# Does exponential smoothing by clusters survive when the ripple is not shallow?

**Question.** I am smoothing a rippled copper film with argon clusters at normal incidence. If each impact on a slope of angle $\theta$ moves atoms downhill with total displacement moment $p\sin\theta$ (number of atoms times distance), a small ripple of wavenumber $k$ should decay as $\exp(-Vpk^2F)$, where $V$ is the atomic volume and $F$ the cluster fluence. My ripple has a wavelength of 100 nm and an amplitude of 6 nm, and I want to bring it down to 0.6 nm. Where exactly does "small" enter, and how much fluence do I miss by assuming it?

---

**Answer.** "Small" means small *slope*. It enters when the downhill current is replaced by a multiple of $\partial h/\partial x$. Without that replacement, the first correction is an extra fluence

$$\Delta F=\frac{3}{8Vp}\,(a_0^2-a_1^2)$$

to go from amplitude $a_0$ to $a_1$. The wavelength has dropped out. For your ripple, with the model parameters below, the extra is 2.3 % of the fluence given by the exponential law.

## Where the assumption enters

Let $h(x,F)$ be the height averaged over many impacts, and $m=\partial h/\partial x$ its slope, so that $|m|=\tan\theta$. I keep these premises:

- $F$ counts clusters per area perpendicular to the beam, which at normal incidence is horizontal area.
- The moment $p\sin\theta$ is measured along the local surface, with the same $p$ at every slope.
- Displacements and impact footprints are short compared with $1/k$, so the slope at the impact point sets the response.
- Target atoms are rearranged at constant $V$, and none are lost.

The horizontal part of the moment is $p\sin\theta\cos\theta$. An atom moved horizontally by $\ell$ crosses a given line if it starts within $\ell$ of that line on the uphill side. The net number of atoms crossing the line, per unit length of line and per unit fluence, is therefore the horizontal moment per impact:

$$J=-p\,\frac{m}{1+m^2}.$$

Conservation of atoms, $\partial h/\partial F=-V\,\partial J/\partial x$, then gives

$$\frac{\partial h}{\partial F}=Vp\,\frac{\partial}{\partial x}\!\left(\frac{m}{1+m^2}\right).$$

The exponential law follows on replacing $m/(1+m^2)$ by $m$. What remains is a diffusion equation with coefficient $Vp$, and $\cos kx$ decays at the rate $Vpk^2$ per unit fluence. This replacement is the small-slope assumption.

## The first correction

Keep one more term:

$$\frac{m}{1+m^2}=m-m^3+\dots$$

Start from $h=a_0\cos kx$ and define $\tau=Vpk^2F$. For a profile $a\cos kx$ the slope is $m=-ka\sin kx$. Using $\sin^3 u=(3\sin u-\sin 3u)/4$, the cubic term contributes

$$\frac{1}{k^2}\frac{\partial(-m^3)}{\partial x}=\frac34k^2a^3\,(\cos kx-\cos 3kx).$$

So the ripple slows down and also acquires a third harmonic. With $h=a\cos kx+b\cos3kx$,

$$\frac{da}{d\tau}=-a\left(1-\frac34k^2a^2\right),\qquad
\frac{db}{d\tau}=-9b-\frac34k^2a^3 .$$

The harmonic $b$ is of order $k^2a^3$. Its effect back on $a$ is of order $k^4a^5$, which belongs to the next correction.

Write $s_0=ka_0$ for the steepest initial slope. To first order in $s_0^2$ the solutions are

$$a=a_0e^{-\tau}\left[1+\frac38s_0^2\left(1-e^{-2\tau}\right)\right],$$

$$b=-\frac{a_0s_0^2}{8}\left(e^{-3\tau}-e^{-9\tau}\right).$$

For the fluence needed to reach a target amplitude $a_1$ of the $\cos kx$ component, invert the equation for $a$ to the same order:

$$d\tau=-\frac{da}{a}\left(1+\frac34k^2a^2\right).$$

Integrating from $a_0$ to $a_1$ and dividing by $Vpk^2$ gives

$$F=\frac{1}{Vpk^2}\ln\frac{a_0}{a_1}+\frac{3}{8Vp}\,(a_0^2-a_1^2).$$

The first term is the exponential law and the second is $\Delta F$. The wavenumber cancels because a shorter ripple has a larger slope correction, proportional to $k^2$, but needs less fluence per unit of $\tau$, proportional to $1/k^2$.

## Why the ripple slows down

Carrying out the derivative in the full equation gives

$$\frac{\partial h}{\partial F}=Vp\,\frac{1-m^2}{(1+m^2)^2}\,\frac{\partial^2h}{\partial x^2}.$$

At a crest $m=0$, so the crest starts to sink at the rate of the exponential law. On the flanks, for $0<|m|<1$, the factor in front is below 1 and smoothing is slower. The crests therefore become flatter than those of a cosine, which is what the negative $b$ describes.

The factor changes sign at $|m|=1$, a slope of 45°. Your steepest initial slope is $s_0=$ 0.377, or 20.7°, which is on the smoothing side.

## How large it is for your film

I use a model metal film in place of the copper film, with an assumed atomic volume $V=$ 0.012 nm³ and an assumed moment coefficient $p=$ 2000 nm for the argon clusters. The fluences below are results of this model.

The second column keeps your two amplitudes but takes a longer ripple:

| | wavelength 100 nm | wavelength 200 nm |
|---|---|---|
| steepest initial slope $s_0$ | 0.377 | 0.188 |
| fluence from the exponential law (cm⁻²) | 2.43 × 10¹⁵ | 9.72 × 10¹⁵ |
| extra fluence $\Delta F$ (cm⁻²) | 5.57 × 10¹³ | 5.57 × 10¹³ |
| extra as a share of the exponential-law fluence (%) | 2.3 | 0.57 |

If you stop your 100 nm ripple at the fluence from the exponential law, the corrected amplitude is 0.632 nm instead of 0.6 nm, an excess of 5.3 %. This percentage depends on $s_0$ and on the ratio $a_0/a_1$, so the assumed values of $V$ and $p$ do not affect it.

The cubic truncation can be checked at the start of the exposure. Projecting the full current for a pure cosine onto $\cos kx$ gives the initial decay rate relative to $Vpk^2$:

$$R(s_0)=\frac1\pi\int_0^{2\pi}\frac{\sin^2u}{1+s_0^2\sin^2u}\,du=\frac{2}{s_0^2}\left(1-\frac{1}{\sqrt{1+s_0^2}}\right).$$

For your ripple this is 0.905, while the first correction $1-\frac34s_0^2$ gives 0.893. The first correction thus overstates the initial slowing.

How steep can the ripple be before the first correction becomes a poor guide to the initial decay? The plot shows the initial decay rate of a pure cosine, relative to $Vpk^2$, against its steepest slope $s_0$, with your ripple marked. The two curves lie close together for shallow ripples and separate as the slope grows: at $s_0=1$ the full current still gives 0.59 of the exponential-law rate, the first correction only 0.25.

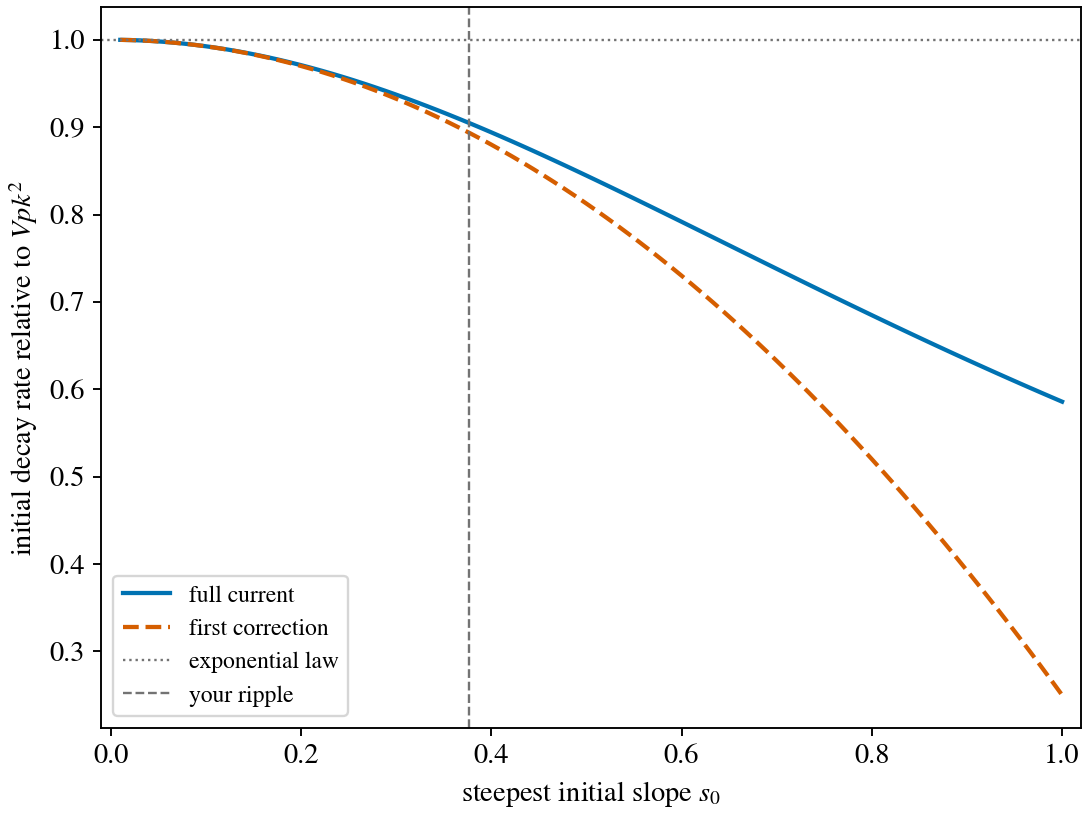

## Check how your $p$ is defined

The cubic term has two equal sources: $\sin\theta\approx m-m^3/2$ and $\cos\theta\approx1-m^2/2$. If your $p\sin\theta$ is already the *horizontal* moment, the factor $\cos\theta$ is absent. The current is then $-p\,m/\sqrt{1+m^2}$, the cubic coefficient is halved, and $\Delta F$ is halved with it. The exponential law itself is the same under both definitions.

For large $\tau$ the corrected solution tends to

$$a\to a_0\left(1+\frac38s_0^2\right)e^{-Vpk^2F}.$$

The decay returns to the exponential rate as the ripple flattens, and the initial steepness survives as a larger prefactor.